# Single-pass linewidth of a Littrow grating behind a prism expander

An ArF oscillator is narrowed by sending its beam through slits and a prism beam expander to a grating, which returns it along the same path. For a full divergence $D$ before the expander, an expansion $M$ and a Littrow angle $\theta$, the width selected in one pass is

$$\Delta\lambda=\frac{\lambda_0 D}{2M\tan\theta}.$$

Here $\Delta\lambda$ is the full width at half maximum of the returned fraction of light. Two directions of travel are enough to obtain it.

## Premises and conventions

- One pass means slits, expander, grating, expander, slits.
- Angles are in radians and lie in the plane of dispersion. Wavelengths are those in the gas around the grating.
- The slits pass direction offsets from $-D/2$ to $D/2$ about the axis, both on departure and on return. The departing light fills this range evenly and has a flat spectrum over the selected band.
- The grating sends each wavelength and direction into one sharp direction of the chosen order $m$. Its efficiency is constant over the band.
- The refractive index of the prisms is constant over the band, so the prisms add no dispersion of their own.

The model oscillator has $D=$ 0.3 mrad and $M=$ 25. Its centre wavelength is assumed to be $\lambda_0=$ 193 nm, and its Littrow angle is assumed to be $\theta=$ 75°.

## What the expander does to an angle

Let a beam enter a prism at angle $\varphi$ to the surface normal and travel inside at angle $\psi$, with $\sin\varphi=n\sin\psi$, where $n$ is the index relative to the gas. The beam width grows by

$$M_1=\frac{\cos\psi}{\cos\varphi}.$$

A small change $d\varphi$ gives $d\psi=\cos\varphi\,d\varphi/(n\cos\psi)$. If the beam leaves through the second face at normal incidence, its width stays the same and the change of direction outside is

$$n\,d\psi=\frac{\cos\varphi}{\cos\psi}\,d\varphi=\frac{d\varphi}{M_1}.$$

For several prisms the factors multiply to $M$. An offset $a$ before the expander therefore becomes $a/M$ at the grating. On the way back, an offset $b/M$ at the grating becomes $b$ at the slits. The sense of the angles is chosen so that offsets keep their sign.

## The grating condition

Let $d$ be the groove spacing and $g=d/m$. With incidence and diffraction angles counted positive on the same side of the grating normal, light that departs with offset $a$ and returns with offset $b$ has the wavelength

$$\lambda(a,b)=g\left[\sin\left(\theta+\frac aM\right)+\sin\left(\theta+\frac bM\right)\right].$$

On the axis $a=b=0$, which gives the Littrow condition $\lambda_0=2g\sin\theta$.

## The smallest model: two directions

Divide the divergence into two equal halves and represent each by its midpoint. The allowed offsets are then $-D/4$ and $+D/4$, on departure and on return. At the grating they are $-\varepsilon$ and $+\varepsilon$, with

$$\varepsilon=\frac{D}{4M}.$$

For the model oscillator $\varepsilon$ is 3 µrad. There are four paths, and the grating condition gives the wavelength of each. The last column is the shift from the middle line.

| Departure | Return | Wavelength | Shift in pm |
|---|---|---|---|
| $-D/4$ | $-D/4$ | $\lambda_-=2g\sin(\theta-\varepsilon)$ | −0.155 |
| $-D/4$ | $+D/4$ | $\lambda_0\cos\varepsilon$ | 0 |
| $+D/4$ | $-D/4$ | $\lambda_0\cos\varepsilon$ | 0 |
| $+D/4$ | $+D/4$ | $\lambda_+=2g\sin(\theta+\varepsilon)$ | 0.155 |

The two crossed paths share one wavelength. At that wavelength both departing directions return through the slits, so the returned fraction is 1. At $\lambda_-$ or $\lambda_+$ one of the two directions returns, so the fraction is $1/2$. The outer lines are thus the half-maximum points of the model.

Their mean is $(\lambda_++\lambda_-)/2=\lambda_0\cos\varepsilon$, so the three lines are equally spaced. Their separation is

$$\lambda_+-\lambda_-=4g\cos\theta\sin\varepsilon=\frac{2\lambda_0\sin\varepsilon}{\tan\theta}.$$

This closed form follows from the grating condition without a small-angle step at the grating. To first order in $\varepsilon$, $\sin\varepsilon=\varepsilon=D/(4M)$, and

$$\lambda_+-\lambda_-=\frac{\lambda_0D}{2M\tan\theta}.$$

The closed form gives 0.310 pm and the first-order formula gives 0.310 pm. Since $\varepsilon-\varepsilon^3/6<\sin\varepsilon<\varepsilon$ for $\varepsilon>0$, the first-order formula exceeds the closed form by a fraction of the first-order value smaller than $\varepsilon^2/6$, here 1.5 × 10⁻¹².

The middle line lies below $\lambda_0$ by $\lambda_0(1-\cos\varepsilon)$. Divided by the separation of the outer lines, this displacement is $\tfrac12\tan\theta\tan(\varepsilon/2)$, or 2.8 × 10⁻⁶ in the model.

## Comparison with a continuous beam

Now let $a$ and $b$ take every value from $-D/2$ to $D/2$. To first order in the offsets, the grating condition becomes

$$\lambda-\lambda_0=\frac{g\cos\theta}{M}(a+b)=\frac{\lambda_0}{2M\tan\theta}(a+b).$$

A wavelength therefore fixes the sum $\sigma=a+b$. Take $0\le\sigma\le D$. The return offset $b=\sigma-a$ passes the slits if $a\ge\sigma-D/2$. This leaves an interval of length $D-\sigma$ out of the full range $D$. Negative $\sigma$ follows by symmetry, so the returned fraction is

$$T(\sigma)=1-\frac{|\sigma|}{D},\qquad |\sigma|\le D,$$

and it is zero outside this range. The triangle falls to one half at $\sigma=-D/2$ and $\sigma=D/2$. These points are separated by $D$ in $\sigma$, and hence in wavelength by

$$\Delta\lambda=\frac{\lambda_0D}{2M\tan\theta}.$$

To first order, the two-direction model has its lines at $\sigma=-D/2,\,0,\,D/2$, with returned fractions $1/2,\,1,\,1/2$. These are the values of the triangle at the same points. The small model thus reproduces both the half-maximum width and the peak of the continuous result.

The agreement extends to $N$ equal cells represented by their midpoints. The sums are then $\sigma=kD/N$ with integer $k$ and $|k|<N$. Each sum is formed by $N-|k|$ pairs of directions, so the returned fraction is $1-|k|/N$, which again lies on the triangle. With $N=1$ there is a single line and no half-maximum point. Hence $N=2$ is the smallest member of this family that shows the width.

## Which width is meant

The factor 2 in the denominator belongs to the half-maximum width. The outermost wavelengths of the continuous beam have $a=b=-D/2$ and $a=b=D/2$. Their separation is the full width at the base of the triangle,

$$\Delta\lambda_{\text{base}}=\frac{\lambda_0D}{M\tan\theta},$$

which is 0.621 pm for the model oscillator. A calculation that follows each edge ray back along itself gives this base width, twice the half-maximum width.

## Using the formula

**The part played by the expander.** With $M=1$ and the other values unchanged, the half-maximum width would be 7.76 pm. The expansion divides it by $M$, because the same divergence at the slits corresponds to a smaller angular range at the grating.

**Choosing an expansion.** Suppose the single-pass half-maximum width is to be 0.2 pm at the same $D$, $\lambda_0$ and $\theta$. Solving for the expansion gives

$$M=\frac{\lambda_0D}{2\,\Delta\lambda\tan\theta},$$

which is 38.8 for the model. Alternatively, $M$ can stay at 25 and the slits can reduce the full divergence to

$$D=\frac{2M\,\Delta\lambda\tan\theta}{\lambda_0},$$

which is 0.193 mrad. Both changes reduce $D/M$, the full angular range at the grating, by the same factor.

The single-pass width is plotted against the expansion $M$ for $D=$ 0.3 mrad, $\lambda_0=$ 193 nm and $\theta=$ 75°, both at half maximum and at the base of the triangle; the marker is the closed form of the two-direction model at $M=$ 25. The half-maximum curve reaches the target of 0.2 pm at $M=$ 38.8, whereas the base curve reaches it only at $M=$ 77.6. Mistaking one width for the other would therefore change the required expansion by a factor of 2.

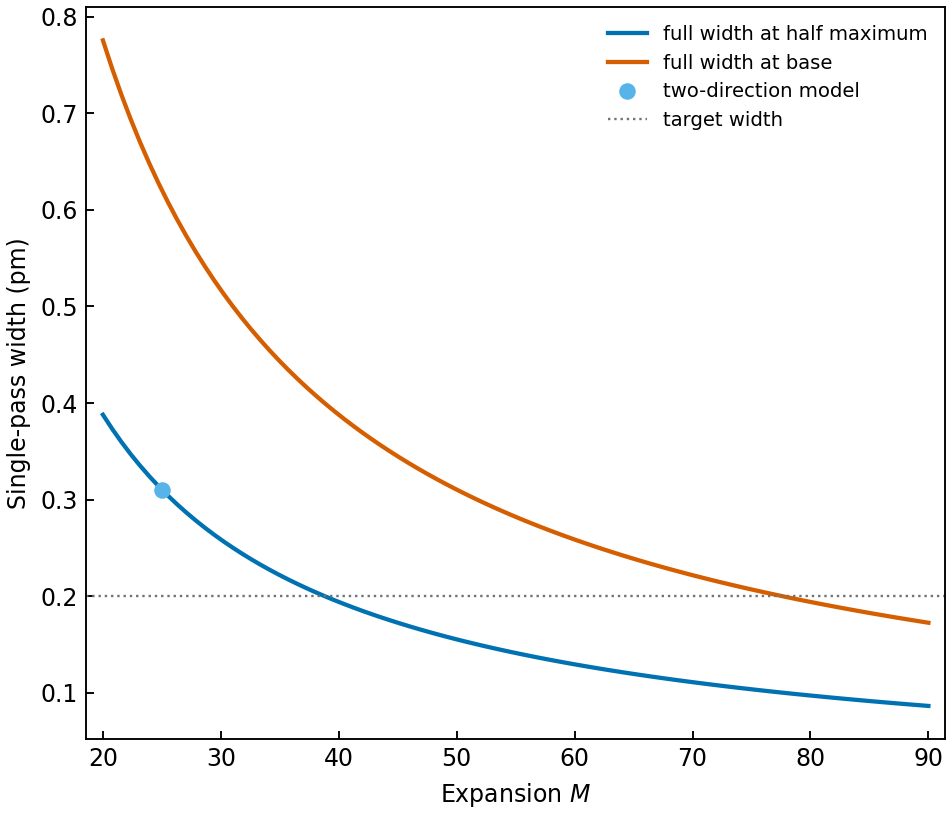

